# Redox nitrogen yield of halide–ammonia nitride ALD: limits and scaling

## Premises and balance

A halide $\mathrm{MX}_z$ reacts with $\mathrm{NH_3}$ over complete, steady cycles. The film has composition $\mathrm{MN}_x\mathrm{X}_c$ and retains no hydrogen. The by-products are molecular HX and $\mathrm{N_2}$; no $\mathrm{H_2}$ or ammonium salt forms. All amounts are counted per metal atom deposited, and $q=z-c>0$ is the number of halogens removed:

$$\mathrm{MX}_z+a\,\mathrm{NH_3}\rightarrow \mathrm{MN}_x\mathrm{X}_c+q\,\mathrm{HX}+b\,\mathrm{N_2}.$$

Hydrogen balance gives $3a=q$, and nitrogen balance gives $a=x+2b$. Hence

$$a=\frac q3,\qquad b=\frac{q-3x}{6}.$$

Complete halogen removal, $c=0$, gives

$$b_0=\frac{z-3x}{6}.$$

Electron counting gives the same result. With nitride as $-3$ and halide as $-1$, the metal valence falls from $z$ to $3x+c$, so the metal gains $q-3x$ electrons. Forming one $\mathrm{N_2}$ from two $\mathrm{N}^{3-}$ supplies six. The condition $b\ge0$ requires $q\ge3x$.

For TaN from $\mathrm{TaCl_5}$, $z=5$, $x=1$ and $c=0$:

$$3\,\mathrm{TaCl_5}+5\,\mathrm{NH_3}\rightarrow3\,\mathrm{TaN}+15\,\mathrm{HCl}+\mathrm{N_2},\qquad b_0=\frac13.$$

## Dimensional analysis

Let $\Phi$ be the number of $\mathrm{N_2}$ molecules released per area and cycle, $G$ the film thickness added per cycle, and $n_M$ the number of metal atoms per film volume. With length, metal count and $\mathrm{N_2}$ count as independent dimensions, $\Phi$, $G$, $n_M$ and $b>0$ form one dimensionless group, $\Phi/(bGn_M)$. Since $Gn_M$ metal atoms are added per area, this group equals 1:

$$\Phi=bGn_M.$$

At fixed $b$, $\Phi$ is proportional to $G$ and to $n_M$ at both small and large values, with no correction term and no crossover.

For a model TaN film with assumed $G=$ 0.05 nm and assumed $n_M=$ 5 × 10²² cm⁻³, $\Phi=$ 8.33 × 10¹³ cm⁻² per cycle.

## Composition and valence

The fraction of consumed ammonia nitrogen that leaves as $\mathrm{N_2}$ is

$$f=\frac{2b}{a}=1-\frac{3x}{q}.$$

**Nitrogen content at fixed $q$.** For small $x$, $b=q/6-x/2$: the limit is $q/6$ and the correction is $-x/2$. Near the upper limit, $b=(q/3-x)/2$. Both forms follow from the same linear law. The film and the released $\mathrm{N_2}$ contain equal amounts of nitrogen when $x=2b$, which gives the crossover $x=q/6$.

**Valence at fixed $x>0$.** Treat $q$ as continuous and set $s=(q-3x)/(3x)$. Then $f=s/(1+s)$, with

$$f=s-s^2+O(s^3)\quad(s\to0),\qquad f=1-\frac1s+O(s^{-2})\quad(s\to\infty).$$

The leading forms $s$ and 1 meet at $s=1$, or $q=6x$. For complete chlorine removal, TaN has $s=2/3$ and $f=2/5$. It lies below the crossover, so more of the consumed nitrogen enters the film than leaves as $\mathrm{N_2}$.

**Retained halogen at fixed $z$ and $x$, with $z>3x$.** Let $c_m=z-3x$. Then

$$b=b_0\left(1-\frac{c}{c_m}\right).$$

The small-$c$ correction is $-c/6$; near the upper limit, $b=(c_m-c)/6$. The yield is halved at $c=c_m/2$. For $\mathrm{TaNCl}_c$, $c_m=2$ and the halving point is $c=1$. An assumed residue $c=$ 0.1 lowers $b$ from 1/3 to 0.317, a relative decrease of 0.0500.

## Dilution by excess ammonia

Let the ammonia supplied be $(1+\sigma)a$, with $\sigma\ge0$. The gas collected over a full cycle is counted without carrier gas or unreacted halide. It contains $b=qf/6$ of $\mathrm{N_2}$, $q$ of HX and $\sigma q/3$ of unreacted $\mathrm{NH_3}$, so the $\mathrm{N_2}$ mole fraction is

$$y=\frac{f}{6+f+2\sigma}.$$

At small and large excess,

$$y=\frac{f}{6+f}\left[1-\frac{2\sigma}{6+f}+O(\sigma^2)\right],$$

$$y=\frac{f}{2\sigma}\left[1-\frac{6+f}{2\sigma}+O(\sigma^{-2})\right].$$

For $f>0$, the leading forms meet at $\sigma_*=3+f/2$. There, unreacted ammonia equals the total by-products and $y$ is half its zero-excess value.

For TaN with $c=0$, $\sigma_*=$ 3.20. At an assumed $\sigma=$ 20, above this crossover, $y=$ 0.00862; the large-excess leading term is 0.0100, and its first correction brings it to 0.00840.

The full mole fraction $y$ is compared with its small-excess and large-excess leading forms as a function of $\sigma$, for TaN with $c=0$ and hence $f=2/5$. It lies below both forms, approaching the constant one at small excess and the one falling as $1/\sigma$ at large excess. The gap is widest at $\sigma_*$, where the two forms meet and the full result is half their common value.

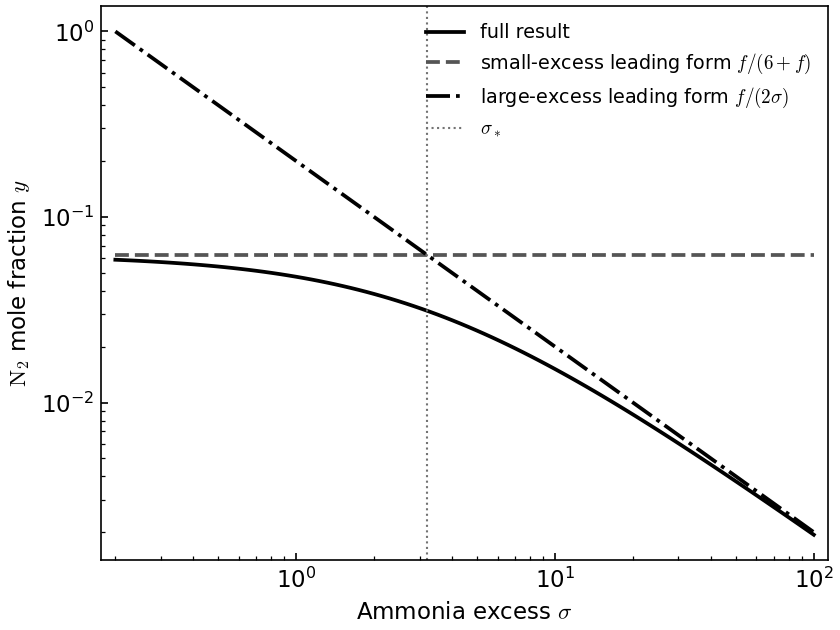

## Values for complete halogen removal

The last column gives $y$ at $\sigma=0$.

| Film | Halide | $x$ | $b_0$ | $f$ | $y$ |
|---|---|---:|---:|---:|---:|
| $\mathrm{Ta_2N}$ | $\mathrm{TaCl_5}$ | 1/2 | 7/12 | 7/10 | 0.104 |
| TaN | $\mathrm{TaCl_5}$ | 1 | 1/3 | 2/5 | 0.0625 |
| $\mathrm{Ta_3N_5}$ | $\mathrm{TaCl_5}$ | 5/3 | 0 | 0 | 0 |
| TiN | $\mathrm{TiCl_4}$ | 1 | 1/6 | 1/4 | 0.0400 |

Along the tantalum series, the yield falls linearly with $x$ and vanishes at $\mathrm{Ta_3N_5}$, where the metal retains its valence of five.